**Comment 1. Crystal, axes and gauge.** The crystal is hcp Co with space group $P6_3/mmc$. Magnetic order is left out, and the lattice is harmonic with forces summable enough to make the dynamical matrix $D(\mathbf k)$ continuous. The lattice vectors are $a(1,0,0)$, $a(-\tfrac12,\tfrac{\sqrt3}{2},0)$ and $c\hat z$. An inversion centre is the origin, and atoms 1 and 2 of the cell sit at $\pm(0,a/\sqrt3,c/4)$. Displacements are written $\mathbf u(\mathbf r)=\mathbf e_\kappa e^{i\mathbf k\cdot\mathbf r}$ with $\mathbf r$ the true atomic position. The eigenvalues of $D$ are $\omega^2$.

The lines are

- $\Gamma$–A: $\mathbf k=q\hat z$ with $0\le q\le\pi/c$.
- $\Gamma$–K–M: $\mathbf k=(\theta/a)\hat x$, with $\Gamma$, K, M at $\theta=0,\ 4\pi/3,\ 2\pi$.

The operations needed are the screw $S=\{C_6|c/2\}$, the rotation $C_3$, the inversion $I$, the mirror $\sigma_x$ ($x\to-x$), the mirror $\sigma_z$ in an atomic plane, and the glide $g_y$ ($y\to-y$, $z\to z+c/2$). $S$, $I$ and $g_y$ exchange the two sublattices; the others do not.

**Comment 2. The operator behind "an irrep at k".** Let $g=\{R|\mathbf t\}$ satisfy $R\mathbf k=\mathbf k+\mathbf G$, with $\mathbf G$ a reciprocal lattice vector. Applying $g$ to the wave gives

$$[T_{\mathbf k}(g)\mathbf e]_{g\kappa}=e^{-i(\mathbf k+\mathbf G)\cdot\mathbf t}\,e^{i\mathbf G\cdot\mathbf r_{g\kappa}}\,R\,\mathbf e_\kappa .$$

Inside a line $\mathbf G=0$, so $T_{\mathbf k}(g)$ is the phase $e^{-i\mathbf k\cdot\mathbf t}$ times a matrix $\bar T(g)$ that does not depend on $\mathbf k$.

## First derivation: characters and subduction

**Comment 3. Why continuity gives subduction.** Take an eigenvalue of multiplicity $d$ at an end point $\mathbf k_0$. Nearby on the line, $d$ eigenvalues stay close to it, and the projector $P(\mathbf k)$ on their joint eigenspace is continuous. It commutes with $\bar T(g)$. The trace of $P\bar T(g)$ is a sum of $d$ roots of unity of fixed order, so it takes values in a finite set. Being continuous, it is constant and equals its value at $\mathbf k_0$. The $d$ branches leaving $\mathbf k_0$ therefore carry the restriction, to the group of the line, of the representation carried by the end-point eigenspace.

**Comment 4. Γ–A.** The line has point group $C_{6v}$. The trace of $\bar T$ is 6 for the identity, 2 for each of the three mirrors of type $\sigma_x$, and 0 otherwise. Reduction gives

$$A_1+B+E_1+E_2,$$

where $B$ is odd under $\bar T(S)$ and even under $\sigma_x$. At $\Gamma$ the in-phase motions form $A_{2u}+E_{1u}$ and the out-of-phase motions form $B_g+E_{2g}$. Restriction gives

$$A_{2u}\to A_1,\quad E_{1u}\to E_1,\quad B_g\to B,\quad E_{2g}\to E_2 .$$

At A the inversion joins the group. Since $ISI^{-1}$ is $S$ followed by a translation $-c\hat z$, whose phase at A is $-1$, $I$ and $S$ anticommute there. Inversion thus sends an eigenvector of $\bar T(S)$ with eigenvalue $s$ to one with $-s$. This takes $1$ to $-1$, and $e^{\pm i\pi/3}$ to $e^{\mp 2\pi i/3}$. So $A_1$ and $B$ join in a doublet (LA with LO), while $E_1$ and $E_2$ join in a quartet (TA with TO).

**Comment 5. Γ–K–M.** Label the line irreps by the parities $(s_z,s_y)$ under $\sigma_z$ and $g_y$. The traces are 6 for the identity, 2 for $\sigma_z$ and 0 for the two exchanging operations. Each irrep occurs $(6+2s_z)/4$ times: twice for $s_z=+$, once for $s_z=-$.

At K the group is $D_{3h}$. The rotation $C_3$ brings phases $\omega=e^{2\pi i/3}$ on atom 1 and $\omega^*$ on atom 2. Its trace is 0, and that of $\sigma_zC_3$ is $(\omega+\omega^*)(-2)=2$. With trace 2 for $\sigma_z$ and 0 for the exchanging operations, the reduction is

$$A_1'+A_2'+E'+E''.$$

Restriction gives $A_1'\to(+,+)$, $A_2'\to(+,-)$, $E'\to(+,+)+(+,-)$ and $E''\to(-,+)+(-,-)$.

At M the mirror $\sigma_x$, with parity $s_x$, is added. The traces of $\sigma_x$, $\sigma_z$ and $\sigma_x\sigma_z$ are 2, 2 and $-2$, so an irrep occurs $(6+2s_x+2s_z-2s_xs_z)/8$ times. That is once, except for $s_x=s_z=-$, where it is zero. The six modes at M have six different irreps.

## Second derivation: equations of motion and lattice sums

**Comment 6. Γ–A is a chain of planes.** For $\mathbf k\parallel\hat z$ each atomic plane moves rigidly. The force-constant tensor between a plane and its $n$th neighbour is diagonal with equal $x$ and $y$ entries, by $C_3$ and $\sigma_x$. It is the same for $\pm n$ by $\sigma_z$, and the same for both kinds of plane by $S$. For each polarisation, with constants $f_n$ per atom of mass $m$ and phase advance $\varphi$ per plane,

$$m\,\omega^2(\varphi)=2\sum_{n\ge1}f_n(1-\cos n\varphi).$$

The crystal period holds two planes, so $\varphi=qc/2$ and $\varphi=qc/2-\pi$ belong to the same $q$. At A these are $\pm\pi/2$, and $\omega^2$ is even: the two branches meet, with opposite slopes in $q$. This happens once for $z$ and twice for the equal transverse polarisations, which gives the doublet and the quartet.

**Comment 7. Γ–K–M in displacement patterns.** Let $X_\pm=(x_1\pm x_2)/\sqrt2$, and likewise $Y_\pm$, $Z_\pm$. Reflection in an atomic plane cancels the couplings between $z$ and in-plane motion. The glide exchanges the atoms and reverses $y$. Hence $D$ splits into blocks

$$\{X_+,Y_-\},\quad\{X_-,Y_+\},\quad\{Z_+\},\quad\{Z_-\}.$$

At $\Gamma$ all phases are 1. Translation invariance makes $X_+,Y_+,Z_+$ zero modes, and $C_3$ makes $X_-$ and $Y_-$ equal. At M every horizontal separation has $x$ equal to a multiple of $a/2$, so its phase is $\pm1$ and even in $x$. The $xy$ sums are odd in $x$ and vanish, leaving the six patterns uncoupled.

**Comment 8. The lattice sum at K.** Write $D_{12}=\sum_{\boldsymbol\rho}C_{\boldsymbol\rho}e^{i\mathbf k\cdot\boldsymbol\rho}$, with $\boldsymbol\rho$ the horizontal separation from atom 1 to sites of type 2. For $R$ a rotation by $+120^\circ$, $C_{R\boldsymbol\rho}=RC_{\boldsymbol\rho}R^{-1}$, and at K $e^{i\mathbf K\cdot R\boldsymbol\rho}=\omega^*e^{i\mathbf K\cdot\boldsymbol\rho}$. Therefore

$$R\,D_{12}R^{-1}=\omega D_{12},\qquad R\,D_{11}R^{-1}=D_{11}.$$

The $zz$ element of $D_{12}$ equals $\omega$ times itself, so it is zero and $Z_+$, $Z_-$ coincide. For in-plane motion use $\hat e_\pm=(\hat x\pm i\hat y)/\sqrt2$, for which $R\hat e_\pm=\omega^{\mp1}\hat e_\pm$. The one element of $D_{12}$ that survives is $\gamma=\langle\hat e_+|D_{12}|\hat e_-\rangle$, which the glide makes real. $D_{11}$ has diagonal elements $\alpha_\pm$, and the glide gives $D_{22}$ the same two with $\hat e_+$ and $\hat e_-$ exchanged. The in-plane eigenvalues are

$$\alpha_++\gamma,\qquad \alpha_+-\gamma,\qquad \alpha_-\ \text{(twice)}.$$

These are $A_1'$, $A_2'$ and $E'$.

## What follows

**Comment 9. The connections.** Both derivations give this table.

| $(s_z,s_y)$ | Γ | K | M |
|---|---|---|---|
| $(+,+)$ | $X_+$, $Y_-$ | $A_1'$, one of $E'$ | $X_+$, $Y_-$ |
| $(+,-)$ | $Y_+$, $X_-$ | $A_2'$, one of $E'$ | $Y_+$, $X_-$ |
| $(-,+)$ | $Z_+$ | one of $E''$ | $Z_+$ |
| $(-,-)$ | $Z_-$ | one of $E''$ | $Z_-$ |

A row lists the contents of a sector, not the order of its branches. Along $\Gamma$–A, each optical branch is joined at A to an acoustic one, and the acoustic branches meet at $\Gamma$. All six are thus connected, and by continuity over the zone the spectrum has no gap.

**Comment 10. A spring model that fixes the order.** Let each atom be tied to its twelve nearest neighbours by equal central springs of assumed constant $\kappa_s=$ 25 N/m, with assumed axial ratio $c/a=\sqrt{8/3}$ and mass $m=$ 58.933 amu. With $C=\cos(\theta/2)$ and $s=\sin(\theta/2)$, the blocks of $D$ in units of $\kappa_s/m$ are

$$\{X_+,Y_-\}:\ \begin{pmatrix}4-2\cos\theta-2C&-is/\sqrt3\\ is/\sqrt3&\tfrac{14}{3}-\tfrac83C\end{pmatrix},$$

$$\{X_-,Y_+\}:\ \begin{pmatrix}4-2\cos\theta&is/\sqrt3\\ -is/\sqrt3&\tfrac{10}{3}(1-C)\end{pmatrix},$$

$$Z_\pm:\ 4\mp\tfrac43(1+2C).$$

For $0<\theta<2\pi$ the off-diagonal elements are nonzero, so the two branches of an in-plane sector never touch there: lower runs to lower. The model frequencies in THz are

| Branch | Γ | K | M |
|---|---|---|---|
| $(+,+)$ lower | 0 | 5.97 | 5.09 |
| $(+,+)$ upper | 3.60 | 6.49 | 6.89 |
| $(+,-)$ lower | 0 | 5.40 | 3.60 |
| $(+,-)$ upper | 3.60 | 5.97 | 6.57 |
| $Z_+$ | 0 | 5.09 | 5.87 |
| $Z_-$ | 7.20 | 5.09 | 4.15 |

In the model, $E'$ joins the lower $(+,+)$ branch to the upper $(+,-)$ branch. The $Z$ branches cross at K, so $Z_+$ lies above $Z_-$ at M. The lower $(+,-)$ branch starts as the acoustic $Y_+$ and ends as $X_-$: the sector is conserved, the polarisation is not.

$\theta$ runs from $\Gamma$ through K to M in the plot of the six model frequencies, with $\kappa_s=$ 25 N/m, $m=$ 58.933 amu and $c/a=\sqrt{8/3}$ held fixed. At K the lower $(+,+)$ branch meets the upper $(+,-)$ branch, and $Z_+$ crosses $Z_-$. The two branches of each in-plane sector stay apart all the way.

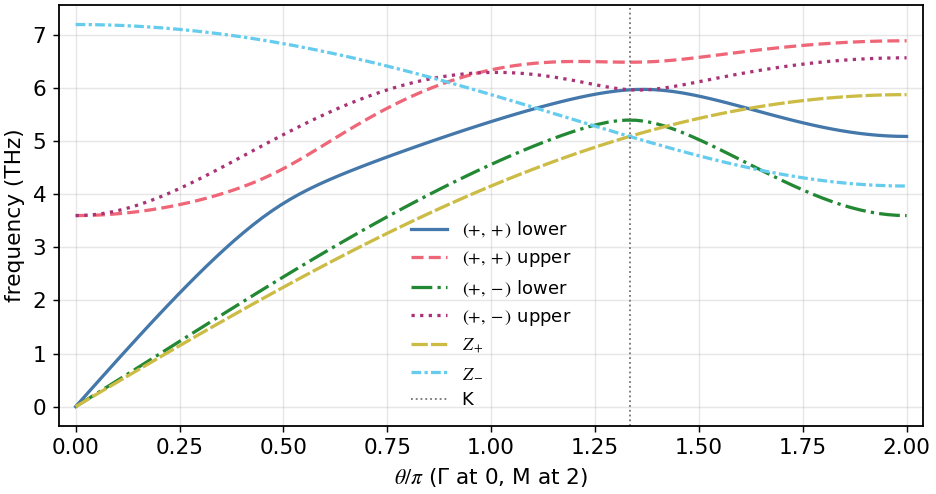

**Comment 11. What each route assumes.** Both take a harmonic crystal with the stated space group, equal masses and no magnetic order.

- The first needs continuity of $D(\mathbf k)$ and its invariance under the group. It uses no force constants, and the joining at A comes from inversion.
- The second needs convergent force-constant sums and translation invariance of the forces. It uses no character table, and the joining at A comes from the equivalence of successive planes and the mirror in each plane.